# Symmetry rules for the transition vector: limits and scaling in H₂ + D₂ exchange

## 1. The rules

A symmetry operation $\gamma$ is a rotation or reflection combined with a permutation of identical nuclei of equal mass. It acts as an orthogonal matrix on the mass-weighted Cartesian coordinates $\mathbf X$, measured from the centre of mass, and leaves the potential unchanged: $V(\gamma\mathbf X)=V(\mathbf X)$. The operations that map a configuration onto itself form its point group. Three premises are used.

- $V$ is smooth at a stationary point and along the paths that leave it.
- The point is a *simple saddle*. With rigid motions removed, its Hessian has no zero eigenvalue, and its *index*, the number of negative eigenvalues, is one. The eigenvector $\mathbf v$ of the negative eigenvalue is the *transition vector*.
- The two branches of steepest descent, $d\mathbf X/d\tau=-\nabla V$, that leave along $\pm\mathbf v$ end in a reactant R and a product P that are distinct. Nuclei carry labels, so different bond pairings count as distinct.

Differentiating the invariance gives $\nabla V(\gamma\mathbf X)=\gamma\nabla V(\mathbf X)$. Hence the gradient is totally symmetric in the point group of any configuration, $\gamma$ maps descent paths onto descent paths, and the Hessian at the saddle commutes with every operation of the saddle's group $G$.

> **Predict.** What can an operation of $G$ do to $\mathbf v$?

The vector $\gamma\mathbf v$ has the same length and the same nondegenerate eigenvalue as $\mathbf v$, so

$$\gamma\mathbf v=\chi(\gamma)\,\mathbf v,\qquad \chi(\gamma)=\pm1 .$$

The McIver–Stanton rules follow.

1. The transition vector spans a one-dimensional irreducible representation of $G$.
2. An operation with $\chi=+1$ maps each branch onto itself, and one with $\chi=-1$ swaps the branches. Since R and P differ, $\mathbf v$ is symmetric under operations that preserve either side and antisymmetric under those that interchange them.
3. An operation of odd order $n$ has $\chi^n=1$ and hence $\chi=+1$. Neither $C_3$ nor any other odd-order operation can interchange R and P.

> **Predict.** Does the descent path keep the whole of $G$?

If $\gamma$ fixes one point of a branch, then $\mathbf X(\tau)$ and $\gamma\mathbf X(\tau)$ solve the same equation through that point and coincide. The point group is thus constant along the branch, and its operations fix the saddle and $\mathbf v$. Conversely, an operation with $\chi=+1$ maps the branch onto itself without changing $V$, which falls strictly along it, so it fixes every point. This gives the Pechukas rule.

4. Between its ends the path has the group of operations with $\chi=+1$. This is all of $G$ if no operation interchanges R and P, and half of $G$ otherwise. Symmetry can rise at the stationary ends but cannot change on the way.

## 2. Four hydrogen atoms

Place atoms 1 to 4 on a square of side $a$ at $(x,y)=(\xi,\eta)\,a/2$, with the signs $(\xi,\eta)=(+,+),(-,+),(-,-),(+,-)$. The $C_2'$ axes of $D_{4h}$ are taken along $x$ and $y$. There are three bond pairings, A = (1–2)(3–4), B = (2–3)(4–1) and C = (1–3)(2–4), and the exchange is A → B. The masses are equal until Section 7.

> **Predict.** Which is admissible as the saddle, the square or the regular tetrahedron?

In the square, $C_4$, $S_4$ and the diagonal mirrors and axes interchange A and B, and the other operations preserve both. Rule 2 fixes the representation as $B_{1g}$, the distortion to a rectangle, and rule 4 gives the path the group $D_{2h}$.

A threefold rotation permutes the three pairings cyclically and preserves none, whereas rule 3 requires it to preserve R. The tetrahedron, the trigonal pyramid and the centred triangle are therefore excluded. Whether the admissible square has index one depends on its curvatures.

## 3. A model surface and its dimensionless groups

Assume the London form

$$V=\sum_{i<j}Q(r_{ij})-W,\qquad W=\sqrt{\Delta^2+\tfrac34(K_A-K_B)^2},\qquad \Delta=\tfrac12(K_A+K_B)-K_C .$$

Here $K_A=K(r_{12})+K(r_{34})$, and likewise for B and C. Multiplying out shows that $W$ is symmetric in the three pairings. The singlet and triplet curves of one pair are assumed to be

$$Q-K=E_0(p^2-2p),\qquad Q+K=E_0(3p^2+2\sigma p),\qquad p=e^{-\beta(r-r_0)} .$$

The parameter $\sigma$, taken between $-3$ and $3$, sets the sign and strength of the triplet tail. For $\sigma>-1$, $K$ is positive. Two separated molecules then have $V=-2E_0$, and one molecule with two free atoms has $V=-E_0$.

The assumed values are $E_0$ = 4.5 eV, $r_0$ = 0.75 Å, $\beta$ = 2 Å⁻¹ and $\sigma$ = 0.5. The masses are $m_H$ = 1.008 amu and $m_D$ = 2.014 amu. Every energy, curvature and crossover below belongs to this model.

> **Predict.** Six parameters have been introduced. How many can change the shape of the problem?

Energy, length and mass remove three. There remain

$$b=\beta r_0,\qquad \sigma,\qquad \varepsilon=\frac{m_D-m_H}{m_D+m_H},$$

with $b$ = 1.5 and $\varepsilon$ = 0.333. Energies scale as $E_0$, lengths as $1/\beta$, curvatures as $\beta^2E_0$ and frequencies as $\beta\sqrt{E_0/\bar m}$, where $\bar m=2m_Hm_D/(m_H+m_D)$. From here on energies are in units of $E_0$ and lengths in units of $1/\beta$, so $p=e^{b-r}$.

The first crossover lies in $W$. For $\Delta>0$ the binomial series gives

$$W\simeq\begin{cases}\Delta+\dfrac{3(K_A-K_B)^2}{8\Delta}, & \lvert K_A-K_B\rvert\ll\Delta,\\ \dfrac{\sqrt3}{2}\lvert K_A-K_B\rvert+\dfrac{\Delta^2}{\sqrt3\,\lvert K_A-K_B\rvert}, & \lvert K_A-K_B\rvert\gg\Delta .\end{cases}$$

The ridge between A and B is parabolic inside $\lvert K_A-K_B\rvert=2\Delta/\sqrt3$ and wedge-shaped outside. At the tetrahedron $\Delta=0$, and the parabolic region closes.

## 4. The square and its curvatures

In the parabolic region, up to terms of fourth order in $K_A-K_B$,

$$V=\sum_{\text{sides}}f+\sum_{\text{diagonals}}g-\frac{3(K_A-K_B)^2}{8\Delta},\tag{1}$$

with $f=Q-\tfrac12K=\tfrac32p^2-\tfrac12(3-\sigma)p$ and $g=Q+K=3p^2+2\sigma p$.

Let $p$ now denote the value on a side. On a diagonal, of length $d=\sqrt2a$, the value is $sp$ with $s=e^{-(\sqrt2-1)a}$. The energy $V_\square=4f(a)+2g(d)$ is stationary when $f'(a)=T$ and $g'(d)=-\sqrt2\,T$ with one common $T$, the tension in a side. Solving these two force conditions gives

$$p=e^{b-a}=\frac{3-\sigma-2\sqrt2\,\sigma s}{6(1+\sqrt2s^2)},\qquad T=\sqrt2\,sp\,(3sp+\sigma),\tag{2}$$

and then $f''=3p^2-T$ and $g''=6s^2p^2+\sqrt2\,T$.

A pair with potential $\phi$ contributes $\phi''u_\parallel^2+(\phi'/r)u_\perp^2$ to a curvature, where $u_\parallel$ and $u_\perp$ are its relative displacements along and across the bond per unit amplitude. Here $\phi'/r$ is $T/a$ on the sides and $-T/a$ on the diagonals.

A rectangular distortion of amplitude $q$ changes the sides by $\pm q/\sqrt2$ and shifts the ends of each diagonal sideways by $q$ relative to each other. The pair terms give $2f''-2T/a$. Since $K_A-K_B=2\sqrt2K'(a)\,q$ to first order, the last term of (1) adds $-\kappa$, with

$$\kappa=\frac{3K'(a)^2}{K(a)-K(d)}=\frac{3p\,(2p+1+\sigma)^2}{(1-s)\,[(1+s)p+1+\sigma]} .$$

In the other modes $K_A-K_B$ vanishes to first order. Each representation occurs once among the six vibrations, so the displacements below are Hessian eigenvectors. The numbers use the assumed parameters and four masses $m_H$.

| Mode | Displacement of an atom | Curvature | Value | Wavenumber (cm⁻¹) |
|---|---|---|---|---|
| $A_{1g}$ breathing | $(\xi,\eta,0)/\sqrt8$ | $k_a=6p^2+12s^2p^2+2(\sqrt2-1)T$ | 0.726 | 1877 |
| $B_{1g}$ rectangle | $(\xi,-\eta,0)/\sqrt8$ | $k_b=6p^2-2T(1+1/a)-\kappa$ | −2.81 | 3693 i |
| $B_{2g}$ rhombus | $(\eta,\xi,0)/\sqrt8$ | $k_r=12s^2p^2+2T(\sqrt2+1/a)$ | 0.493 | 1547 |
| $B_{1u}$ pucker | $(0,0,\xi\eta)/2$ | $k_z=4T/a$ | 0.158 | 875 |
| $E_u$ trapezoids | $(\xi\eta,0,0)/2$ and $(0,\xi\eta,0)/2$ | $k_e=6p^2-2T(1-1/a)$ | 0.391 | 1377 |

> **Predict.** Suppose that $T>0$ and $\sigma>-1$. Which sign is still undecided?

The curvatures $k_a$, $k_r$ and $k_z$ are sums of positive terms. Also $\kappa>3p(2p+1+\sigma)>6p^2$, so $k_b<0$. The undecided sign is that of $k_e$, and the square is a simple saddle when $k_e>0$.

This holds for the assumed parameters, and the transition vector is $B_{1g}$, as rule 2 requires. The side is 1.36 Å. The height above two separated molecules, $E^\ddagger=V_\square+2$, is 1.29, or 5.82 eV.

## 5. Small and large $b$

Every pair function depends on $r-b$. Since $V_\square$ is stationary in $a$, the shift of the side does not contribute to its derivative, and

$$\frac{dE^\ddagger}{db}=-4f'(a)-2g'(d)=-2(2-\sqrt2)\,T .$$

A square under tension therefore sinks as $b$ grows.

**Small $b$.** Equation (2) stays regular at $b=0$. For the assumed $\sigma$ it gives $a$ = 1.56 and $T$ = 0.130 there, so

$E^\ddagger\simeq$ 1.51 − 0.153 $b$.

At the assumed $b$ this line gives 1.28.

> **Predict.** At large $b$ the interactions are short-ranged compared with the square, and $s\to0$. Which modes lose their stiffness?

**Large $b$.** Fix $0<\sigma<3$ and define

$$p_0=\frac{3-\sigma}{6},\qquad a_0=b-\ln p_0,\qquad s_0=e^{-(\sqrt2-1)a_0}.$$

Expanding (2), and evaluating the energy of the diagonals at the unperturbed geometry, gives

$$p=p_0-\tfrac{\sqrt2}{3}\sigma s_0+O(s_0^2),\qquad E^\ddagger=2-6p_0^2+4\sigma p_0s_0+O(s_0^2).\tag{3}$$

At the assumed $b$ this gives 1.27 for $E^\ddagger$. The modes that stretch the sides keep finite curvatures:

$$k_a,\;k_e\to6p_0^2,\qquad k_b\to6p_0^2-\frac{3p_0(2p_0+1+\sigma)^2}{p_0+1+\sigma}<0 .$$

The rhombus and the pucker leave the sides unchanged to first order. With $T\simeq\sqrt2\,\sigma p_0s_0$ they have

$$k_r\simeq4\sigma p_0s_0\Big(1+\frac1{\sqrt2\,a_0}\Big),\qquad k_z\simeq\frac{4\sqrt2\,\sigma p_0s_0}{a_0}.$$

The square remains a simple saddle, with two curvatures that fall exponentially in $b$.

**An energy crossover.** At $E^\ddagger=1$ the square is level with one molecule and two free atoms. Equation (3) puts this at $s_0=(6p_0^2-1)/(4\sigma p_0)$, which is positive for $\sigma<3-\sqrt6$. For the assumed $\sigma$ the estimate is $b$ = 6.36, and the unexpanded equation (2) gives 6.44. The assumed $b$ is smaller, and the square lies 1.32 eV above that dissociation threshold. A structure can thus satisfy all four rules and still cost more than breaking a bond.

## 6. Small and large $\sigma$: where lower symmetry enters

> **Predict.** A negative $\sigma$ lets the diagonals attract. Which curvature reaches zero when the tension does?

### The lower crossover

It is the pucker, since $k_z=4T/a$. Setting $T=0$ in (2) gives

$$\sigma_p=-\frac{3s}{2-s},\qquad p=\frac1{2-s},\qquad a=b+\ln(2-s).$$

At this point $k_a$, $k_r$ and $k_e$ are positive and $k_b=-10p^2$. Differentiating the two force conditions there gives

$$\frac{dT}{d\sigma}=\frac{sp\,(\sqrt2-s)}{1+2s^2}>0,$$

so just below $\sigma_p$ the square has index two. For the assumed $b$, $\sigma_p$ = −0.865. For large $b$, $a\simeq b+\ln2$ and

$$\sigma_p\simeq-\tfrac32\,(2e^b)^{-(\sqrt2-1)} .$$

Below $\sigma_p$ a puckered structure of symmetry $D_{2d}$ takes over. A nonplanar structure has six independent distances, so $f'(a)$ and $g'(d)$ vanish separately. The values of $p$ on its sides and diagonals are

$$p_s=\frac{3-\sigma}{6},\qquad p_d=-\frac{\sigma}{3},$$

with $a=b-\ln p_s$ and $d=b-\ln p_d$. The vertical separation $h$ of the two diagonals obeys $h^2=a^2-d^2/2$. Expanding about $\sigma_p$, where $d=\sqrt2a$, gives

$$h^2\simeq a\Big(\frac{\sqrt2}{\lvert\sigma_p\rvert}-\frac{2}{3-\sigma_p}\Big)(\sigma_p-\sigma).$$

With the breathing coordinate relaxed, the energy is $V_\square+\tfrac12k_zh^2$ plus a quartic term, and its minimum lies at $V_\square+\tfrac14k_zh^2$. The distortion therefore grows as $(\sigma_p-\sigma)^{1/2}$ and the energy gain as $(\sigma_p-\sigma)^2$.

> **Predict.** The puckered structure has lost $C_4$. Can it still mediate the exchange?

In the six distances, the pair terms of (1) give a diagonal Hessian with entries $f''=3p_s^2$ and $g''=6p_d^2$. The last term acts on the alternating change of the four sides. With $K'(a)=-4p_s(p_s-p_d)$ and $\Delta=6(p_s-p_d)^2$, that eigenvalue is

$$3p_s^2-\frac{3K'(a)^2}{\Delta}=-5p_s^2 .$$

The index is one. The surviving $S_4$ interchanges A and B, the transition vector is $B_1$, and the path has the group $D_2$.

As $\sigma\to-3$, $d-a\simeq(3+\sigma)/6$ and $\Delta=(3+\sigma)^2/6$. The saddle approaches the tetrahedron that rule 3 excludes, and its parabolic region closes as it does so.

### The upper crossover

> **Predict.** A large positive $\sigma$ stretches the sides until $k_e$ vanishes. By how much does the index change?

Write $w=1-1/a$. The condition $k_e=0$ reads $3p^2=wT$. Together with (2) it gives

$$\sigma_e=\frac{3}{1+\dfrac{2\sqrt2\,s\,(1+w)}{1-\sqrt2s^2w}},\qquad p=e^{b-a}=\frac{\sqrt2\,s\,w\,\sigma_e}{3(1-\sqrt2s^2w)} .$$

For the assumed $b$, $\sigma_e$ = 1.42. For large $b$,

$$3-\sigma_e\simeq6\sqrt2\,s\,(1+w),\qquad p\simeq\sqrt2\,sw .$$

The second relation gives $a\simeq b/(2-\sqrt2)$, so $3-\sigma_e$ scales as $e^{-b/\sqrt2}$. The window $\sigma_p<\sigma<\sigma_e$ in which the square is a simple saddle thus tends to $0<\sigma<3$, its two edges converging with different exponents.

The pucker curvature rises through zero at $\sigma_p$ = −0.865, and the trapezoid curvature falls through zero at $\sigma_e$ = 1.42. Both are plotted relative to the positive breathing curvature $k_a$, at fixed $b$ = 1.5 and with the side of the square relaxed at each $\sigma$. Only between the two crossings, where the assumed $\sigma$ = 0.5 lies, are both positive and the square a simple saddle.

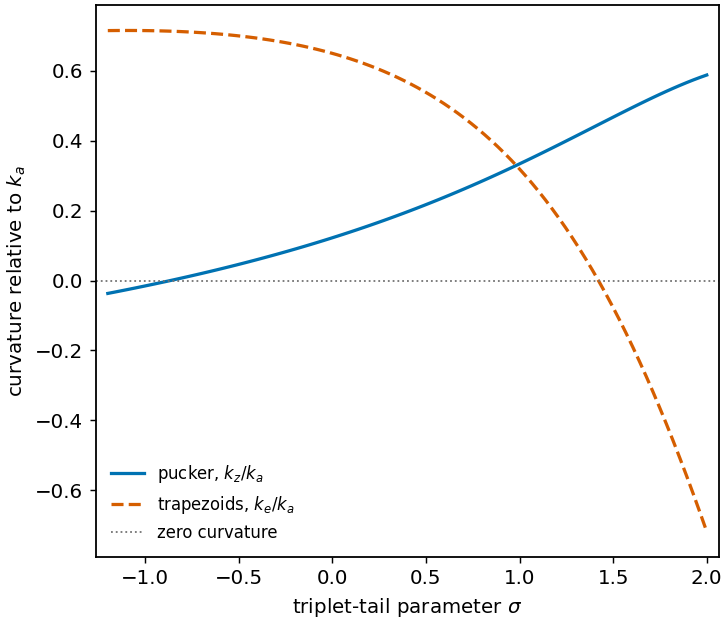

Both $E_u$ components soften together, so the index jumps from one to three. By rule 1 this pair cannot supply a transition vector. It leads to two kinds of $C_{2v}$ structure, for which the rules make different demands.

- One component alone gives a trapezoid, whose operations all preserve A and B. A simple exchange saddle of this shape has a totally symmetric transition vector and a $C_{2v}$ path.
- Equal amounts of both give a kite, whose diagonal mirror interchanges A and B. A simple exchange saddle of this shape has a transition vector that is odd under that mirror, and a $C_s$ path.

As $\sigma\to3$ the attraction along the sides vanishes. Equation (2) then gives $s\simeq(3-\sigma)/(2\sqrt2\,\sigma)$, so the side grows logarithmically and $p\propto(3-\sigma)^{1+\sqrt2}$. Since $p\ll s$, the tension term dominates $k_e$, which stays negative.

## 7. Small and large mass ratio

Put H at positions 1 and 2 and D at positions 3 and 4. Pairing A is now H₂ + D₂, and pairing B is two HD molecules.

> **Predict.** The potential is unchanged. Is the transition vector still $B_{1g}$?

The operations that respect the masses form a $C_{2v}$ group with its axis along $y$. None of them interchanges A and B, so the transition vector is totally symmetric and the path keeps $C_{2v}$. Mass weighting is a congruence transformation of the Hessian. By Sylvester's law of inertia it leaves the index unchanged, so $\sigma_p$ and $\sigma_e$ do not move.

The inverse masses are $(1+\varepsilon\eta)/\bar m$. Projecting them on the tabulated displacements gives $1/\bar m$ on the diagonal. It also gives $\varepsilon/(\sqrt2\,\bar m)$ between the trapezoid mode along $x$ and each of the rectangle and breathing modes, and these three couple to no other mode. With $\Lambda=\bar m\omega^2/(\beta^2E_0)$ for the angular frequency $\omega$, their secular equation is

$$(k_b-\Lambda)(k_a-\Lambda)(k_e-\Lambda)=\tfrac12\varepsilon^2k_e\,[\,k_b(k_a-\Lambda)+k_a(k_b-\Lambda)\,].\tag{4}$$

**Nearly equal masses.** Expand about $\Lambda=k_b$. The negative root, and the ratio of the trapezoid amplitude $q_e$ to the rectangle amplitude $q_b$ in its Cartesian displacement, are

$$\Lambda\simeq k_b\Big[1-\frac{\varepsilon^2k_e}{2(k_e-k_b)}\Big],\qquad \frac{q_e}{q_b}\simeq\frac{\varepsilon\,k_b}{\sqrt2\,(k_b-k_e)} .\tag{5}$$

At fixed $\bar m$, the loss of the interchanging operations enters the vector at first order in $\varepsilon$ and its eigenvalue at second order.

> **Predict.** Let the heavier mass grow without bound. Does the imaginary frequency go to zero?

**Very unequal masses.** The small parameter is now $\delta=1-\varepsilon^2\simeq4m_H/m_D$. Define $S=k_a+k_b+k_e$ and $\Pi=k_ak_b+\tfrac12k_e(k_a+k_b)$. Equation (4) becomes

$$\Lambda(\Lambda^2-S\Lambda+\Pi)=\delta\,k_e\,[\,k_ak_b-\tfrac12\Lambda(k_a+k_b)\,].$$

If $\Pi<0$, as for the assumed parameters, the root that vanishes with $\delta$ belongs to a stable vibration. The negative root is

$$\Lambda\simeq\Lambda_\infty+\delta\,\frac{k_e\,[\,k_ak_b-\tfrac12\Lambda_\infty(k_a+k_b)\,]}{\Lambda_\infty(2\Lambda_\infty-S)},\qquad \Lambda_\infty=\tfrac12\Big(S-\sqrt{S^2-4\Pi}\Big).\tag{6}$$

Since $\bar m\to2m_H$, the imaginary wavenumber tends to the finite value 2524 i cm⁻¹. The light pair crosses the ridge while the heavy pair stands still.

The two expansion parameters $\varepsilon^2$ and $\delta$ are equal at $m_D/m_H=3+2\sqrt2$. For H₂ + D₂, $\varepsilon^2$ = 0.111, on the side of nearly equal masses. The root of (4) gives 3188.1 i cm⁻¹. Expansion (5) gives 3188.2 i cm⁻¹ and is closer than (6), which gives 3195.0 i cm⁻¹. The transition vector of the model's H₂D₂ square is the rectangular distortion with a trapezoidal admixture of $q_e/q_b\simeq$ 0.21.